\section*{Appendix: The quasistatic wing and the Margenau profile}

\subsection*{Premises and conventions}

An absorber with a transition $i\to f$ of unperturbed angular frequency $\omega_0$ sits at the origin, in a gas of perturbers of number density $n$ and temperature $T$. A perturber at distance $r$ shifts the lower and upper levels by $V_i(r)$ and $V_f(r)$, both of which vanish as $r\to\infty$. Detunings and shifts are angular frequencies, counted positive toward the red:
\begin{equation}
\Delta=\omega_0-\omega,\qquad u(r)=\frac{V_i(r)-V_f(r)}{\hbar}.
\label{eq:qs-def}
\end{equation}
A perturber at $r$ thus lowers the transition frequency by $u(r)$. The line shape $I(\Delta)$ is the Fourier transform of the dipole correlation function, normalised to unit area in $\Delta$. The premises are the following.

\begin{itemize}
\item[(i)] The two levels follow the perturbation adiabatically, their shifts are isotropic, and the transition dipole is independent of the perturber positions. Natural and Doppler broadening are omitted.
\item[(ii)] The perturbers are classical particles, held at fixed positions relative to the absorber (the quasistatic premise).
\item[(iii)] The perturbers do not interact with one another, their level shifts add, and they are in thermal equilibrium with the absorber in level $i$. The Boltzmann weight $g(r)=\exp[-V_i(r)/k_BT]$ is bounded. There are $N$ perturbers in a sphere of volume $\Omega$ about the absorber, and $N,\Omega\to\infty$ at fixed $n=N/\Omega$.
\item[(iv)] The shift is a power law, $u(r)=C_p/r^p$, with $C_p>0$ and $p>3$.
\item[(v)] The perturbers are distributed uniformly, that is, $g(r)$ is replaced by $1$.
\end{itemize}

Premises (iv) and (v) are invoked where they are named. The coefficient $C_p$ belongs to the difference of the two potentials and contains a factor $1/\hbar$: for $V_i=-A_i/r^6$ and $V_f=-A_f/r^6$, Eq.~\eqref{eq:qs-def} gives $\hbar C_6=A_f-A_i$.

\subsection*{The line shape as a distribution of shifts}

By additivity the total red shift is $X=\sum_{j=1}^N u(r_j)$. By premise (i) the perturbers change the phase of the oscillating dipole and leave its amplitude unchanged, so that
\begin{equation}
I(\Delta)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{-i\Delta t}\,\Phi(t)\,dt,\qquad
\Phi(t)=\Bigl\langle\exp\Bigl[i\int_0^t X(t')\,dt'\Bigr]\Bigr\rangle ,
\label{eq:qs-corr}
\end{equation}
where the brackets denote the thermal average. By premise (ii) $X$ is constant in time, and $\Phi(t)=\langle e^{iXt}\rangle$. The time integral then gives a delta function:
\begin{equation}
I(\Delta)=\bigl\langle\delta(\Delta-X)\bigr\rangle .
\label{eq:qs-static}
\end{equation}
The quasistatic line shape is therefore the probability density of the total shift.

By premise (iii) the potential energy of a configuration is $\sum_j V_i(r_j)$, and its Boltzmann factor is a product over the perturbers. The positions are thus independent, each distance having the probability
\begin{equation}
P(r)\,dr=\frac{4\pi r^2g(r)\,dr}{Z},\qquad Z=\int_\Omega g\,d^3r .
\label{eq:qs-prob}
\end{equation}
Since $g$ is bounded and tends to $1$ at large $r$, we have $Z/\Omega\to1$ and $N/Z\to n$.

\subsection*{One perturber}

A single perturber produces the distribution of shifts $\int P(r)\,\delta(\Delta-u(r))\,dr$. Adding the $N$ equal contributions, with each perturber taken as if it acted alone, defines the one-perturber spectrum
\begin{equation}
I_1(\Delta)=n\int_0^\infty 4\pi r^2g(r)\,\delta\bigl(\Delta-u(r)\bigr)\,dr .
\label{eq:qs-one}
\end{equation}
This is the mean number of perturbers, per unit detuning, whose own shift equals $\Delta$. Let $r_\Delta$ be the Condon radius, the root of $u(r_\Delta)=\Delta$, and suppose that it is unique and that $u'(r_\Delta)\neq0$. Then $\delta(\Delta-u(r))=\delta(r-r_\Delta)/|u'(r_\Delta)|$, and
\begin{equation}
I_1(\Delta)=\frac{4\pi n\,r_\Delta^2}{|u'(r_\Delta)|}\,\exp\Bigl[-\frac{V_i(r_\Delta)}{k_BT}\Bigr].
\label{eq:qs-wing}
\end{equation}
If there are several simple roots, each contributes one such term.

Under premise (iv), $r_\Delta=(C_p/\Delta)^{1/p}$ for $\Delta>0$, and $|u'(r_\Delta)|=p\Delta/r_\Delta$. Hence
\begin{equation}
I_1(\Delta)=\frac{4\pi n\,r_\Delta^3}{p\,\Delta}\,g(r_\Delta)
=\frac{4\pi n}{p}\,C_p^{3/p}\,\Delta^{-(1+3/p)}\,g(r_\Delta).
\label{eq:qs-power}
\end{equation}
With premise (v) this is a pure power of the detuning, $\Delta^{-3/2}$ for $p=6$. The integral of Eq.~\eqref{eq:qs-power} diverges at $\Delta\to0$, because it counts all the distant perturbers. To obtain the normalised profile, the shifts must be added before their distribution is formed.

\subsection*{All perturbers}

Under premise (iv) every term of $X$ is positive, so $I(\Delta)=0$ for $\Delta<0$: the profile is one-sided. It is then determined by its Laplace transform, which by Eq.~\eqref{eq:qs-static} is
\begin{equation}
L(s)=\int_0^\infty e^{-s\Delta}I(\Delta)\,d\Delta=\bigl\langle e^{-sX}\bigr\rangle ,\qquad s>0 .
\label{eq:qs-laplace}
\end{equation}
The exponential of a sum is a product, and the average of a product of independent factors is the product of their averages. Writing $e^{-su}=1-(1-e^{-su})$ and using Eq.~\eqref{eq:qs-prob}, we find
\begin{equation}
L(s)=\Bigl[1-\frac1Z\int_\Omega g\,\bigl(1-e^{-su}\bigr)\,d^3r\Bigr]^N .
\label{eq:qs-product}
\end{equation}
The integrand is bounded near the origin and behaves as $sC_p/r^p$ at large $r$, so the integral converges for $p>3$ as $\Omega\to\infty$. With $N/Z\to n$ and the limit $(1-a/N)^N\to e^{-a}$,
\begin{equation}
-\ln L(s)=n\int_0^\infty4\pi r^2g(r)\bigl[1-e^{-su(r)}\bigr]dr
=\int_0^\infty I_1(\Delta)\bigl(1-e^{-s\Delta}\bigr)d\Delta .
\label{eq:qs-exponent}
\end{equation}
The second form follows by inserting Eq.~\eqref{eq:qs-one} and integrating over the delta function. The one-perturber spectrum therefore determines the whole profile.

Now adopt premise (v) and put $\alpha=3/p$, so that $0<\alpha<1$. An integration by parts gives
\begin{equation}
\int_0^\infty\Delta^{-1-\alpha}\bigl(1-e^{-s\Delta}\bigr)d\Delta
=\frac{s}{\alpha}\int_0^\infty\Delta^{-\alpha}e^{-s\Delta}\,d\Delta
=\frac{\Gamma(1-\alpha)}{\alpha}\,s^\alpha .
\label{eq:qs-gamma}
\end{equation}
The boundary term vanishes as $\Delta^{1-\alpha}$ at the origin and as $\Delta^{-\alpha}$ at infinity. Combining Eqs.~\eqref{eq:qs-power}, \eqref{eq:qs-exponent} and \eqref{eq:qs-gamma},
\begin{equation}
L(s)=\exp\Bigl[-\frac{4\pi}{3}\,n\,\Gamma\Bigl(1-\frac3p\Bigr)(C_ps)^{3/p}\Bigr].
\label{eq:qs-general}
\end{equation}
For $p=6$, with $\Gamma(1/2)=\sqrt\pi$, this becomes
\begin{equation}
L(s)=e^{-2\sqrt{\Delta_0s}},\qquad \Delta_0=\frac{4\pi^3}{9}\,n^2C_6 .
\label{eq:qs-six}
\end{equation}

\subsection*{Inversion for $p=6$}

To invert Eq.~\eqref{eq:qs-six}, consider the auxiliary integral
\begin{equation}
K(b)=\int_0^\infty e^{-y^2-b^2/y^2}\,dy ,\qquad b\ge0 .
\label{eq:qs-K}
\end{equation}
For $b>0$ the integrand decays exponentially at both ends, and we may differentiate under the integral sign. The substitution $w=b/y$ then gives
\begin{equation}
K'(b)=-2\int_0^\infty\frac{b}{y^2}\,e^{-y^2-b^2/y^2}\,dy
=-2\int_0^\infty e^{-b^2/w^2-w^2}\,dw=-2K(b).
\label{eq:qs-ode}
\end{equation}
By dominated convergence $K$ is continuous at $b=0$, where it is the Gaussian integral $\sqrt\pi/2$. Hence $K(b)=(\sqrt\pi/2)\,e^{-2b}$. Next, the substitution $\Delta=\Delta_0/y^2$ shows that
\begin{equation}
\int_0^\infty\Delta^{-3/2}e^{-\Delta_0/\Delta}\,e^{-s\Delta}\,d\Delta
=\frac{2}{\sqrt{\Delta_0}}\,K\bigl(\sqrt{\Delta_0s}\bigr)
=\sqrt{\frac{\pi}{\Delta_0}}\;e^{-2\sqrt{\Delta_0s}} .
\label{eq:qs-pair}
\end{equation}
By the uniqueness theorem for Laplace transforms, comparison with Eq.~\eqref{eq:qs-six} yields $I(\Delta)=\sqrt{\Delta_0/\pi}\,\Delta^{-3/2}e^{-\Delta_0/\Delta}$. Since $\sqrt{\Delta_0/\pi}=(2\pi/3)\,n\,C_6^{1/2}$, we obtain the Margenau profile
\begin{equation}
I(\Delta)=\frac{2\pi}{3}\,n\,C_6^{1/2}\,\Delta^{-3/2}
\exp\Bigl(-\frac{4\pi^3n^2C_6}{9\,\Delta}\Bigr),\qquad\Delta>0,
\label{eq:qs-margenau}
\end{equation}
with $I(\Delta)=0$ for $\Delta\le0$. It holds under premises (i)--(v) with $p=6$.

\subsection*{Properties of the profile}

\emph{Area.} The same substitution $\Delta'=\Delta_0/y^2$ gives the area up to a detuning $\Delta$:
\begin{equation}
\int_0^\Delta I(\Delta')\,d\Delta'=\frac{2}{\sqrt\pi}\int_{\sqrt{\Delta_0/\Delta}}^\infty e^{-y^2}dy
=\mathrm{erfc}\sqrt{\Delta_0/\Delta}.
\label{eq:qs-area}
\end{equation}
This tends to $1$ as $\Delta\to\infty$, as the normalisation requires.

\emph{Wing.} The prefactor of the exponential in Eq.~\eqref{eq:qs-margenau} is Eq.~\eqref{eq:qs-power} with $p=6$ and $g=1$. Therefore
\begin{equation}
\frac{I(\Delta)}{I_1(\Delta)}=e^{-\Delta_0/\Delta},\qquad
0<1-\frac{I(\Delta)}{I_1(\Delta)}<\frac{\Delta_0}{\Delta}.
\label{eq:qs-ratio}
\end{equation}
For $\Delta\gg\Delta_0$ the profile approaches the one-perturber wing, which is linear in $n$.

\emph{Peak.} The derivative $d\ln I/d\Delta=-3/(2\Delta)+\Delta_0/\Delta^2$ changes sign once, from positive to negative. The maximum has the position and height
\begin{equation}
\Delta_m=\frac23\,\Delta_0=\frac{8\pi^3}{27}\,n^2C_6,\qquad
I_m=\frac{1}{\sqrt\pi\,\Delta_0}\Bigl(\frac{3}{2e}\Bigr)^{3/2}.
\label{eq:qs-peak}
\end{equation}
The Condon radius of the peak is $r_m=(C_6/\Delta_m)^{1/6}=\sqrt{3/(2\pi)}\;n^{-1/3}$, which is independent of $C_6$.

\emph{Width.} With $z=\Delta_m/\Delta$ the profile reads $I/I_m=(z\,e^{1-z})^{3/2}$. The half-maximum points solve $z\,e^{1-z}=2^{-2/3}$, whose roots are $z_1=0.319$ and $z_2=2.29$. The full width at half maximum is
\begin{equation}
W=\Bigl(\frac1{z_1}-\frac1{z_2}\Bigr)\Delta_m=2.70\,\Delta_m .
\label{eq:qs-width}
\end{equation}
The peak shift and the width both scale as $n^2C_6$ and are independent of temperature.

\emph{Correlation time.} The transform $L(s)$ is analytic for $\mathrm{Re}\,s>0$ and continuous up to the imaginary axis, so Eq.~\eqref{eq:qs-six} extends there with the principal square root. From $\Phi(t)=L(-it)$ and $\mathrm{Re}\sqrt{-it}=\sqrt{|t|/2}$,
\begin{equation}
|\Phi(t)|=e^{-\sqrt{2\Delta_0|t|}} ,
\label{eq:qs-time}
\end{equation}
which falls to $1/e$ at $t_c=1/(2\Delta_0)$. For a Maxwell distribution and reduced mass $\mu$, the mean relative speed is $\bar v=\sqrt{8k_BT/(\pi\mu)}$. The displacement during $t_c$, which premise (ii) sets to zero, is measured against $r_m$ by the ratio $\eta=\bar v\,t_c/r_m$. At fixed temperature $\eta$ scales as $n^{-5/3}$.

\subsection*{Numerical illustration: a model of the Cs D$_1$ red wing in dense CH$_4$}

We represent the Cs D$_1$ transition by a two-level absorber of mass 133 amu, and CH$_4$ by structureless perturbers of mass 16 amu, at $n=0.6\ \mathrm{nm}^{-3}$ and $T=400$ K. The shift is taken as $C_6/r^6$ with the assumed value $\hbar C_6=600\,E_ha_0^6$, where $E_h$ is the hartree and $a_0$ the Bohr radius. All the results below are those of this model. Detunings are converted to wavenumbers by $\tilde\nu=\Delta/(2\pi c)$.

Equation~\eqref{eq:qs-six} gives $\Delta_0=2.70\ \mathrm{ps}^{-1}$, or 14.3 cm$^{-1}$. By Eqs.~\eqref{eq:qs-peak} and \eqref{eq:qs-width}, the peak lies 9.56 cm$^{-1}$ to the red of the unperturbed line, and the full width is 25.8 cm$^{-1}$. The Condon radius of the peak is $r_m=0.819$ nm. With $t_c=0.185$ ps and $\bar v=770$ m/s, the displacement ratio is $\eta=0.17$.

The table lists the Margenau profile and the one-perturber wing, both for $g=1$. Its last column gives the weight that premise (v) replaces by $1$, for a lower-level potential $V_i=-A_i/r^6$ at the tabulated radii with the assumed value $A_i=700\,E_ha_0^6$. Since $r_\Delta^{-6}=\Delta/C_6$, this weight is $g(r_\Delta)=\exp[A_i\Delta/(C_6k_BT)]$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tilde\nu$ (cm$^{-1}$) & $r_\Delta$ (nm) & $I/I_m$ & $I_1/I_m$ & $g(r_\Delta)$\\
\hline
5 & 0.913 & 0.673 & 11.9 & 1.02\\
10 & 0.813 & 0.999 & 4.19 & 1.04\\
30 & 0.677 & 0.500 & 0.807 & 1.13\\
100 & 0.554 & 0.115 & 0.133 & 1.52\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:qs-area}, a fraction 0.59 of the area of the Margenau profile lies between the unperturbed line and 100 cm$^{-1}$. At that detuning the sum over all perturbers lowers the intensity by 13\,\% relative to the uniform one-perturber wing, whereas restoring the Boltzmann weight in Eq.~\eqref{eq:qs-power} raises that wing by 52\,\%.

The Margenau profile is compared in the figure with the one-perturber wing, taken both with $g=1$ and with the Boltzmann weight, on logarithmic axes at $n=0.6\ \mathrm{nm}^{-3}$ and $T=400$ K. Toward small detunings the wing keeps rising, whereas the profile passes through its maximum at 9.56 cm$^{-1}$ and then falls steeply. Toward large detunings the profile merges with the uniform $\Delta^{-3/2}$ wing, but the Boltzmann weight lifts the wing increasingly above both, so that premise (v) worsens as the one-perturber approximation improves.

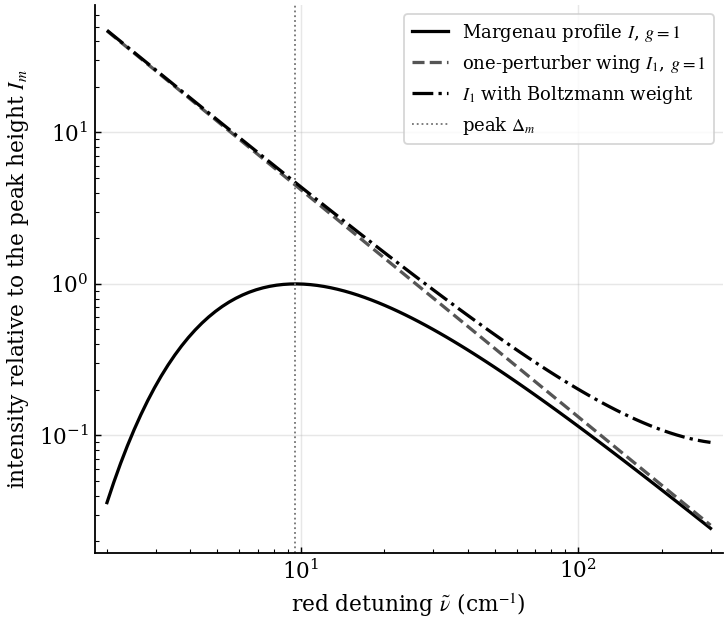

